# Minimum vapour pressure over a III–V compound: comments on its response to changes

**The system.** A model III–V compound stands in a closed, evacuated ampoule at 1200 K. The solid has equal numbers of III and V atoms and unit activity. The vapour is an ideal mixture of atoms III and molecules V₂. Evaporation follows

$$\mathrm{III\,V(s)} \rightleftharpoons \mathrm{III(g)}+\tfrac12\,\mathrm{V_2(g)},\qquad p_{\mathrm{III}}\,p_{\mathrm{V_2}}^{1/2}=K .$$

$K$ has the dimension of pressure to the power 3/2. It is written $K=K^\circ (p^\circ)^{3/2}$ with $p^\circ=$ 10⁵ Pa and an assumed $K^\circ=$ 2 × 10⁻⁹ at 1200 K. Liquid III, taken as pure, has an assumed saturation pressure $p_{\rm sat}=$ 0.25 Pa at this temperature. No condensed phase of the element V forms, and some solid compound remains throughout.

**The question.** In which direction, and by how much, does the total pressure $P=p_{\mathrm{III}}+p_{\mathrm{V_2}}$ respond when one of the following is changed?

1. The temperature is raised to 1250 K.
2. The free volume is doubled.
3. Extra V₂ vapour is sealed in.
4. Extra III vapour is sealed in.
5. The saturation pressure of liquid III is lowered.

## Comments on the result

> The total pressure is least when $p_{\mathrm{III}}=2p_{\mathrm{V_2}}$, and then $P_{\min}=3(K/2)^{2/3}$.

**Why this is a minimum over all positive pressures.** Split the III pressure into two equal parts and apply the inequality between arithmetic and geometric means:

$$P=\frac{p_{\mathrm{III}}}2+\frac{p_{\mathrm{III}}}2+p_{\mathrm{V_2}}\;\ge\;3\left(\frac{p_{\mathrm{III}}^2\,p_{\mathrm{V_2}}}{4}\right)^{1/3}=3\left(\frac{K^2}{4}\right)^{1/3}=3\left(\frac K2\right)^{2/3}.$$

Equality requires all three terms to be equal, hence $p_{\mathrm{III}}/2=p_{\mathrm{V_2}}$. With the abbreviation $x_0=(K/2)^{2/3}$, the minimum lies at $p_{\mathrm{V_2}}=x_0$ and $p_{\mathrm{III}}=2x_0$.

> At the minimum the vapour has the composition of the solid.

**Count atoms, not molecules.** A V₂ molecule carries two V atoms. Equal numbers of atoms therefore mean $p_{\mathrm{III}}=2p_{\mathrm{V_2}}$. Equal partial pressures would give $p_{\mathrm{III}}=p_{\mathrm{V_2}}=K^{2/3}$ and $P=2K^{2/3}$, which is 1.058 times $P_{\min}$.

**Why composition and minimum coincide.** At fixed temperature the equilibrium condition gives $d\ln p_{\mathrm{V_2}}=-2\,d\ln p_{\mathrm{III}}$. Therefore

$$dP=p_{\mathrm{III}}\,d\ln p_{\mathrm{III}}+p_{\mathrm{V_2}}\,d\ln p_{\mathrm{V_2}}=(p_{\mathrm{III}}-2p_{\mathrm{V_2}})\,d\ln p_{\mathrm{III}} .$$

The bracket is the difference between the III and V atom contents of the vapour, expressed as a pressure. It vanishes when the vapour matches the solid.

> The closed ampoule is at the minimum.

**What puts it there.** Minimising $P$ is not a principle of equilibrium: at fixed temperature, every pair of pressures with the product $K$ is in equilibrium with the solid. The atom balance selects one pair. All atoms in the vapour came from a solid with equal numbers of III and V. If no other condensed phase takes up atoms, the vapour also has equal numbers, and this is the condition for the minimum.

**The starting values.** The model gives $p_{\mathrm{V_2}}=$ 0.100 Pa, $p_{\mathrm{III}}=$ 0.200 Pa and $P_{\min}=$ 0.300 Pa. The III pressure lies below $p_{\rm sat}$, so no liquid forms.

Compared with the point where the two partial pressures are equal, the minimum of the total pressure lies at a higher III pressure, where $p_{\mathrm{III}}$ is twice $p_{\mathrm{V_2}}$. The curves show the total and both partial pressures in equilibrium with the solid at 1200 K, with $K^\circ=$ 2 × 10⁻⁹ held fixed. The part to the right of $p_{\rm sat}=$ 0.25 Pa is excluded by the formation of liquid III, but the minimum lies to the left of this limit.

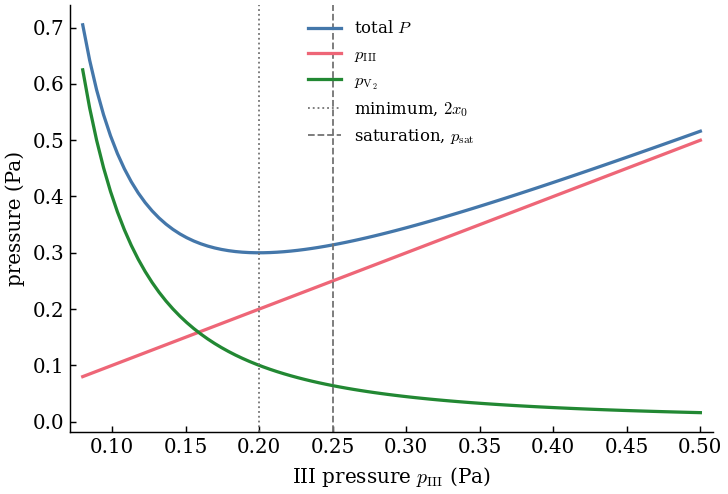

## Change 1: a higher temperature

**Reasoning.** Evaporation absorbs heat, so $K$ and the pressure rise. One formula unit of solid yields $3/2$ gas particles. The enthalpy per mole of gas particles is thus $2\Delta H/3$, where $\Delta H$ belongs to the reaction as written. This smaller enthalpy governs $P_{\min}$. The vapour keeps the ratio 2:1, because temperature does not enter the atom balance.

**Calculation.** The van 't Hoff equation and $P_{\min}\propto K^{2/3}$ give

$$\frac{d\ln P_{\min}}{dT}=\frac{2\Delta H}{3RT^2},\qquad
\frac{P_{\min}(T)}{P_{\min}(T_0)}=\exp\!\left[\frac{2\Delta H}{3R}\left(\frac1{T_0}-\frac1T\right)\right]$$

for constant $\Delta H$. With an assumed $\Delta H=$ 420 kJ/mol, heating from $T_0=$ 1200 K to 1250 K multiplies the pressure by 3.07. The new total is 0.922 Pa.

**Does the vapour remain free of liquid?** The saturation pressure rises too. Let the enthalpy of vaporisation of liquid III be constant, with the assumed value $\Delta H_{\rm v}=$ 250 kJ/mol. At 1250 K the saturation pressure is then 0.681 Pa, while the compound requires $p_{\mathrm{III}}=$ 0.615 Pa. The result still applies.

Since $2\Delta H/3>\Delta H_{\rm v}$ here, the required III pressure rises by the larger factor. It meets the saturation pressure at $T_{\rm liq}$, where

$$\frac1{T_{\rm liq}}=\frac1{T_0}-\frac{R\,\ln[p_{\rm sat}(T_0)/(2x_0(T_0))]}{2\Delta H/3-\Delta H_{\rm v}} .$$

The model gives $T_{\rm liq}=$ 1300 K. Above it, the case treated under change 5 takes over.

## Change 2: a doubled free volume

**Reasoning.** Neither $K$ nor the equality of atom numbers contains the volume. The pressure stays the same, and more solid evaporates to fill the added space.

**Calculation.** The amount of compound in the vapour equals the amount of III atoms,

$$n=\frac{2x_0V}{RT}.$$

For $V=$ 10 cm³ this is 2.00 × 10⁻¹⁰ mol, and for twice the volume 4.01 × 10⁻¹⁰ mol. The change of $P$ is zero as long as the ampoule holds more compound than the latter amount.

## Change 3: extra V₂ vapour

**Reasoning.** The vapour leaves the composition of the solid, so $P$ must rise. The rise is nevertheless of second order in a small addition. Of every three V₂ molecules added, one condenses and takes two III atoms with it into the solid. The number of gas particles changes by $3-1-2=0$.

**Why one in three.** Let $e$ be the pressure that the added V₂ would exert alone in the free volume at the ampoule temperature. The atom balance reads

$$p_{\mathrm{V_2}}=\tfrac12p_{\mathrm{III}}+e .$$

Near the minimum, equilibrium requires $\delta p_{\mathrm{III}}/(2x_0)=-\tfrac12\,\delta p_{\mathrm{V_2}}/x_0$, thus $\delta p_{\mathrm{III}}=-\delta p_{\mathrm{V_2}}$. The balance then gives $\delta p_{\mathrm{V_2}}=2e/3$. Two thirds of the addition stay in the vapour.

**Calculation for any addition.** Put $p_{\mathrm{V_2}}=x_0w^2$ and $p_{\mathrm{III}}=2x_0/w$, which satisfies the equilibrium for every $w>0$. The balance becomes

$$w^3-\frac{e}{x_0}\,w-1=0 ,$$

and the pressure follows from

$$\frac{P}{P_{\min}}-1=\frac{w^3-3w+2}{3w}=\frac{(w-1)^2(w+2)}{3w}.$$

The balance also reads $e/x_0=(w-1)(w^2+w+1)/w$. Eliminating the factor $(w-1)^2$ gives

$$\frac{P}{P_{\min}}-1=\left(\frac e{x_0}\right)^2\frac{w(w+2)}{3(w^2+w+1)^2}\;\longrightarrow\;\frac19\left(\frac e{x_0}\right)^2\quad(w\to1).$$

For $e=$ 0.05 Pa the cubic equation gives $w=$ 1.165. The total pressure rises by 0.00743 Pa, or 2.48 %. The leading term alone predicts 2.78 %.

**The rise stays below $e$.** Differentiation with respect to $w$ gives

$$\frac{dP}{de}=\frac{1-w^{-3}}{1+\tfrac12w^{-3}} .$$

For $w>1$ this slope lies between 0 and 1. Each increment of added V₂ therefore raises the total by less than its own pressure.

**Volume matters once there is an excess.** If the volume is doubled with this V₂ inside, $e$ is halved. The leading term predicts a quarter of the previous rise. The cubic equation gives a rise of 0.00197 Pa, which is 0.265 of the previous one.

## Change 4: extra III vapour

**Reasoning.** The composition now departs to the other side, and $P$ rises again. A minimum has no side on which it falls. Of every three III atoms added in a small amount, two condense together with one V₂ molecule, and the particle number again changes by $3-2-1=0$.

**Calculation.** Let $g$ be the pressure that the added III atoms would exert alone. The balance $p_{\mathrm{III}}=2p_{\mathrm{V_2}}+g$ is the earlier one with $e=-g/2$. The leading term is thus

$$\frac{P}{P_{\min}}-1\simeq\frac1{36}\left(\frac g{x_0}\right)^2 ,$$

a quarter of the effect of V₂ added at the same pressure. For $g=$ 0.05 Pa the cubic equation gives a rise of 0.00220 Pa, or 0.733 %.

**Check for liquid.** The III pressure is now 0.218 Pa, still below $p_{\rm sat}$. Liquid III would appear when $p_{\mathrm{III}}=p_{\rm sat}$, which corresponds to

$$g^*=p_{\rm sat}-\frac{2K^2}{p_{\rm sat}^2}=\text{0.122 Pa}.$$

Beyond $g^*$, further III atoms join the liquid and both partial pressures stay fixed.

## Change 5: a lower saturation pressure of liquid III

**Reasoning.** Replace the assumed saturation pressure by 0.1 Pa, also assumed, and keep $K$ and the temperature. The minimum would need more III vapour than the liquid permits. Liquid III therefore separates, and its saturation pressure fixes $p_{\mathrm{III}}$. The equilibrium then demands more V₂. The total pressure rises although a saturation pressure was lowered.

**Calculation.** As a function of the III pressure,

$$P=p_{\mathrm{III}}+\frac{K^2}{p_{\mathrm{III}}^2},$$

which falls as $p_{\mathrm{III}}$ increases towards $2x_0$. If $p_{\rm sat}<2x_0$, the least pressure among the permitted states lies at the limit $p_{\mathrm{III}}=p_{\rm sat}$. With $s=p_{\rm sat}/(2x_0)$ it is

$$\frac{P}{P_{\min}}=\frac13\left(2s+\frac1{s^2}\right),\qquad s\le1 .$$

Here $s=$ 0.500, and the pressure becomes 0.500 Pa, a factor 1.67 above $P_{\min}$.

**Where the atom balance went.** The compound is still the source of every atom, but the vapour is now rich in V. The missing III atoms are in the liquid, whose amount is $V(2p_{\mathrm{V_2}}-p_{\mathrm{III}})/(RT)$. The step from solid composition to vapour composition thus needs the premise that no second condensed phase is present.

## The responses side by side

Each row changes the starting state in one respect.

| Change | Total pressure (Pa) | Change of pressure (Pa) |
|---|---:|---:|
| Starting state | 0.300 | 0 |
| Temperature raised to 1250 K | 0.922 | 0.622 |
| Free volume doubled | 0.300 | 0 |
| V₂ added, $e=$ 0.05 Pa | 0.307 | 0.00743 |
| III added, $g=$ 0.05 Pa | 0.302 | 0.00220 |
| $p_{\rm sat}$ lowered to 0.1 Pa | 0.500 | 0.200 |

Temperature moves the minimum itself through $K$. Added vapour moves the ampoule away from the minimum along the equilibrium curve. A saturation pressure below $2x_0$ removes the minimum from the permitted part of that curve.